CURRENT-LIMITED AMPLITUDE OF THE CROSS-COUPLED OSCILLATOR
Problems with solutions

Conventions. The tank has two terminals, p and n, with v = vp − vn. It is linear and symmetric. A is the peak value of v, so the peak-to-peak differential voltage is twice A. Rp is the differential tank resistance: the ratio of v to a current that enters at p and leaves at n, at the frequency where this ratio is real. IT is the constant tail current. The angle is θ = ωt, and v = A sin θ unless stated otherwise.

PROBLEM 1. Tank current of a single pair

Transistor M1 has its drain at p and its gate at n. M2 has its drain at n and its gate at p. Their sources share the tail current IT, and the supply VDD feeds the centre tap of the tank inductor. Switching is hard: the transistor with the higher gate voltage carries all of IT. Find the differential current that drives the tank, and its fundamental amplitude.

Solution.
Let Ip and In be the currents that the transistors inject into p and n. They split into a common part (Ip + In)/2 at each terminal and a differential part

i = (Ip − In)/2,

which enters at p and leaves at n. In a symmetric linear tank the common part produces no differential voltage.

The transistors draw their currents I1 and I2 out of the nodes, so Ip = −I1 and In = −I2. For v > 0 the gate of M2 is the higher one, hence I1 = 0, I2 = IT and i = +IT/2. For v < 0 the roles change and i = −IT/2. The common part is −IT/2 at all times, and the centre tap supplies it.

The tank current is therefore a square wave of height IT/2, in phase with v. Its fundamental amplitude is

i₁ = (1/π) ∫₀^2π i sin θ dθ = (2/π)(IT/2) ∫₀^π sin θ dθ = (2/π) IT.

Answer: i = (IT/2) sgn(v), with i₁ = (2/π) IT.

PROBLEM 2. Amplitude of the single pair

The oscillation frequency is the one at which the tank is resistive, and the tank voltage is taken as sinusoidal. Find A, and confirm it by a power balance.

Solution.
The fundamental current i₁ flows through Rp, so

A = i₁ Rp = (2/π) IT Rp.

Power balance: the pair delivers the mean of v·i. Since i has the sign of v, this mean is

P = (IT/2) · A · (1/π) ∫₀^π sin θ dθ = A IT/π.

The tank dissipates A²/(2Rp). Equating the two and dividing by A gives A = (2/π) IT Rp again.

The same value follows from one side alone. Each drain current switches between 0 and IT and has the fundamental amplitude (2/π) IT. Each side presents Rp/2 to the symmetry point, so each node swings by IT Rp/π about its mean. The two nodes move in antiphase, which doubles this amplitude in v.

Answer: A = (2/π) IT Rp.

PROBLEM 3. Amplitude of the complementary pair

The centre tap is now left open. A p-channel pair with sources at VDD is added: P1 has its drain at p and its gate at n, and P2 has its drain at n and its gate at p. The n-channel pair and its tail current IT stay as before. Both pairs switch hard, and each carries the total current IT. Find A.

Solution.
For v > 0 node p is high and node n is low. The low gate voltage turns P1 on, and the high gate voltage turns M2 on. The current IT flows from VDD through P1 into p, across the tank to n, and through M2 into the tail. Hence Ip = +IT, In = −IT, and

i = (Ip − In)/2 = +IT.

For v < 0 the path is reversed and i = −IT. The common part is zero, which agrees with the open centre tap. The square wave has height IT, twice that of the single pair, so

i₁ = (4/π) IT and A = (4/π) IT Rp.

Answer: A = (4/π) IT Rp. For equal IT and Rp the amplitude is twice that of the single pair.

PROBLEM 4. What hard switching requires

Replace the abrupt switch of the single pair by a linear transition: i = (IT/2)(v/Vs) for |v| < Vs, and i = (IT/2) sgn(v) for |v| ≥ Vs. Find the condition for growth from small amplitude, the equation for the steady amplitude, and its relation to the hard-switching value.

Solution.
For A < Vs the pair acts as a source i = Gv with G = IT/(2Vs). It delivers GA²/2, while the tank loses A²/(2Rp). The oscillation grows if

g = G Rp = IT Rp/(2Vs) > 1.

For A ≥ Vs put u = Vs/A and θs = arcsin u. The quarter-wave symmetry of i gives

i₁ = (4/π)(IT/2) [ (1/u) ∫₀^θs sin²θ dθ + ∫_θs^(π/2) sin θ dθ ].

The first integral is θs/2 − (u/2)√(1 − u²), and the second is √(1 − u²). Therefore

i₁ = (IT/π) [ (arcsin u)/u + √(1 − u²) ].

With N(u) = (2/π)[arcsin u + u√(1 − u²)] this reads i₁ = (A/Rp) g N(u). The steady state A = i₁ Rp requires

g N(Vs/A) = 1.

The derivative is dN/du = (4/π)√(1 − u²), which is positive for 0 ≤ u < 1. N thus rises from 0 at u = 0 to 1 at u = 1, and for g > 1 there is one solution with A > Vs. At a smaller amplitude gN exceeds 1 and the delivered power exceeds the loss. At a larger amplitude the loss is greater. The amplitude therefore returns to the solution.

The derivative does not exceed 4/π, so N(u) < 4u/π for 0 < u ≤ 1. Inserting this into gN = 1 gives

A < (4/π) g Vs = (2/π) IT Rp.

As u → 0 the bracket in i₁ tends to 2, and the bound is approached.

Answer: growth needs IT Rp > 2Vs. The hard-switching formula is an upper bound within this model, and it is the limit for Vs/A → 0.

PROBLEM 5. The supply limit

The tail source and the conducting n-channel transistor need a node voltage of at least Vmin to carry IT. The dc voltage drop along the inductor winding is set to zero, and no upper limit is imposed on the node voltages of the single pair. Find the largest A for which the current-limited formula keeps its premises, for both circuits.

Solution.
The nodes are at vp = Vc + v/2 and vn = Vc − v/2, where Vc is their common voltage. The common current is constant in both circuits (Problems 1 and 3), so Vc is taken as constant. The lowest node voltage is Vc − A/2.

Single pair: the winding fixes the mean node voltage at VDD, so Vc = VDD. The condition VDD − A/2 ≥ Vmin gives

A ≤ 2(VDD − Vmin).

Complementary pair: the p-channel transistor that feeds the high node conducts from VDD into that node, which requires Vc + A/2 ≤ VDD. The low node requires Vc − A/2 ≥ Vmin. Subtracting the two conditions gives

A ≤ VDD − Vmin,

and this value is reached if Vc = (VDD + Vmin)/2.

Answer: 2(VDD − Vmin) for the single pair and VDD − Vmin for the complementary pair. Beyond these values the tail current is no longer assured, and the product IT Rp ceases to determine A.

PROBLEM 6. Tank resistance across the tuning range

The tank consists of a differential inductance L with total series resistance Rs, in parallel with a lossless tunable capacitance C. L and Rs do not depend on frequency. Find C and Rp at the oscillation frequency ω, and the third-harmonic voltage produced by a square-wave current.

Solution.
The admittance between p and n is

Y = jωC + 1/(Rs + jωL) = Rs/(Rs² + ω²L²) + j[ωC − ωL/(Rs² + ω²L²)].

It is real if

C = L/(Rs² + ω²L²),

and then

Rp = 1/Y = Rs + ω²L²/Rs = Rs(1 + Q²), with Q = ωL/Rs.

Tuning by C alone thus raises Rp together with the frequency.

With C fixed at this value, the impedance at the harmonic mω follows from Y with ω replaced by mω:

Z(mω)/Rp = (1 + jmQ)/[1 − (m² − 1)Q² + jmQ].

For m = 1 the ratio is 1, as required. The third harmonic of a square wave has one third of the fundamental current amplitude, so the voltage amplitudes obey

A₃/A = (1/3) √(1 + 9Q²)/√[(1 − 8Q²)² + 9Q²].

Answer: Rp = Rs + ω²L²/Rs, C = L/(Rs² + ω²L²), and A₃/A as above.

PROBLEM 7. Wideband oscillator with a fixed tail current

A single-pair oscillator is tuned by C from 3 GHz to 6 GHz. It has VDD = 1.0 V and IT = 5 mA. The model tank has the assumed values L = 0.8 nH and Rs = 1.5 Ω. The assumed transistor parameters are Vmin = 0.2 V and Vs = 0.2 V.
(a) Tabulate C, Rp and the hard-switching amplitude.
(b) Find the frequency at which the supply limit is reached.
(c) Find the largest fixed current that respects the limit over the whole range.
(d) Check the sinusoidal voltage and the hard switching at the lower band edge.

Solution.
(a) Problem 6 gives C and Rp, and Problem 2 gives A = (2/π) IT Rp.

f (GHz) | C (pF) | Rp (Ω) | (2/π) IT Rp (V)
3 | 3.48 | 153 | 0.487
4.5 | 1.56 | 343 | 1.09
6 | 0.877 | 608 | 1.93

(b) The limit from Problem 5 is Amax = 2(VDD − Vmin) = 1.60 V. The first two rows lie below it and the last row lies above it. The last entry is therefore not a predicted amplitude: it shows that the oscillator has left the current-limited regime. The limit is reached at

Rp = π Amax/(2 IT) = 503 Ω.

Solving Rp = Rs + ω²L²/Rs for the frequency gives

f = √[Rs(Rp − Rs)]/(2πL) = 5.45 GHz.

(c) Rp is largest at the upper band edge, so that edge sets the current:

IT = π Amax/(2 Rp) = 4.13 mA, with Rp taken at 6 GHz.

At the lower edge this current gives an amplitude of 0.403 V. With a fixed current the amplitude changes by the same factor as Rp, here 3.97.

(d) At 3 GHz, Q = 10.1 and the third-harmonic voltage is 1.2 % of the fundamental. The growth parameter for IT = 5 mA is g = IT Rp/(2Vs) = 1.91, which exceeds 1. The equation gN(Vs/A) = 1 then has the solution A = 0.472 V. This is 3.1 % below the hard-switching value in the table.

PROBLEM 8. Programming the tail current

(a) Find the tail current that holds A = 1.2 V across the range of Problem 7, with the same single pair and tank.
(b) Correct it for the finite switching voltage Vs, which is assumed not to change with IT.
(c) Compare the single and complementary pairs at A = 0.6 V and 3 GHz, with the same tank, VDD and Vmin.

Solution.
(a) The target lies below Amax, so the current-limited formula may be inverted:

IT(ω) = π A/(2 Rp) = π A Rs/[2(Rs² + ω²L²)].

f (GHz) | IT (mA)
3 | 12.3
4.5 | 5.50
6 | 3.10

The current must follow 1/Rp, and the lower band edge needs the largest current.

The supply-limit curve falls below the fixed current of 5 mA at 5.45 GHz. Plotted against frequency are the hard-switching tail currents of the single pair for the limiting amplitude of 1.60 V and for the target A = 1.2 V, with L = 0.8 nH and Rs = 1.5 Ω. The current programmed for the target stays below the supply limit over the whole range.

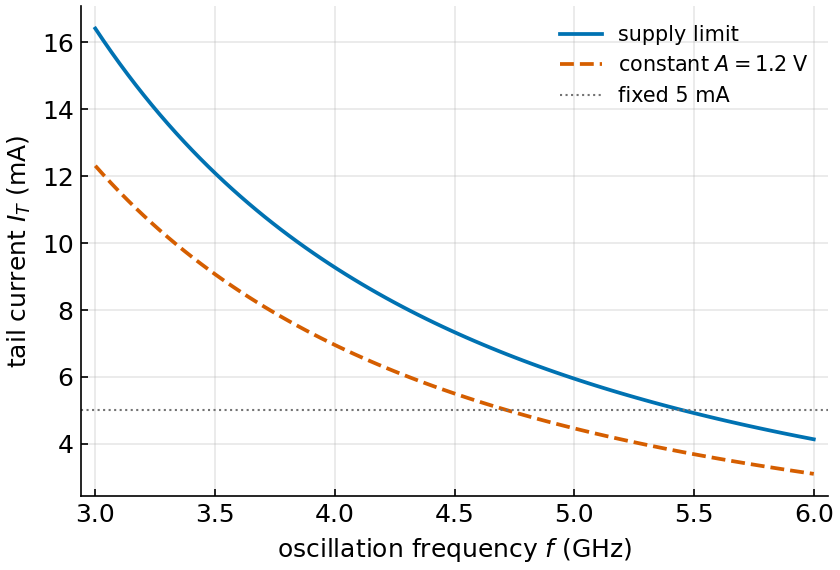

(b) Problem 4 with A = i₁ Rp gives

IT = π A/{Rp[(arcsin u)/u + √(1 − u²)]}, u = Vs/A.

Relative to part (a) this is larger by the factor 2/[(arcsin u)/u + √(1 − u²)] = 1.0047. The factor contains A and Vs but not Rp, so every entry of the table is multiplied by the same number. The growth parameter g = IT Rp/(2Vs) is likewise the same at all frequencies, because IT Rp is held constant.

(c) The complementary limit is VDD − Vmin = 0.800 V, and the requested amplitude lies below it. Hard switching requires

single pair: IT = π A/(2 Rp) = 6.16 mA,
complementary pair: IT = π A/(4 Rp) = 3.08 mA.

The complementary pair needs half the current. The amplitude of part (a) lies above its supply limit, so under these premises that target is open to the single pair and closed to the complementary pair.

Final result. With hard switching, a sinusoidal tank voltage and an assured tail current,

single pair: A = (2/π) IT Rp(ω), for A ≤ 2(VDD − Vmin),
complementary pair: A = (4/π) IT Rp(ω), for A ≤ VDD − Vmin.

In the wideband tank Rp(ω) = Rs + ω²L²/Rs, and a constant amplitude requires IT ∝ 1/Rp(ω).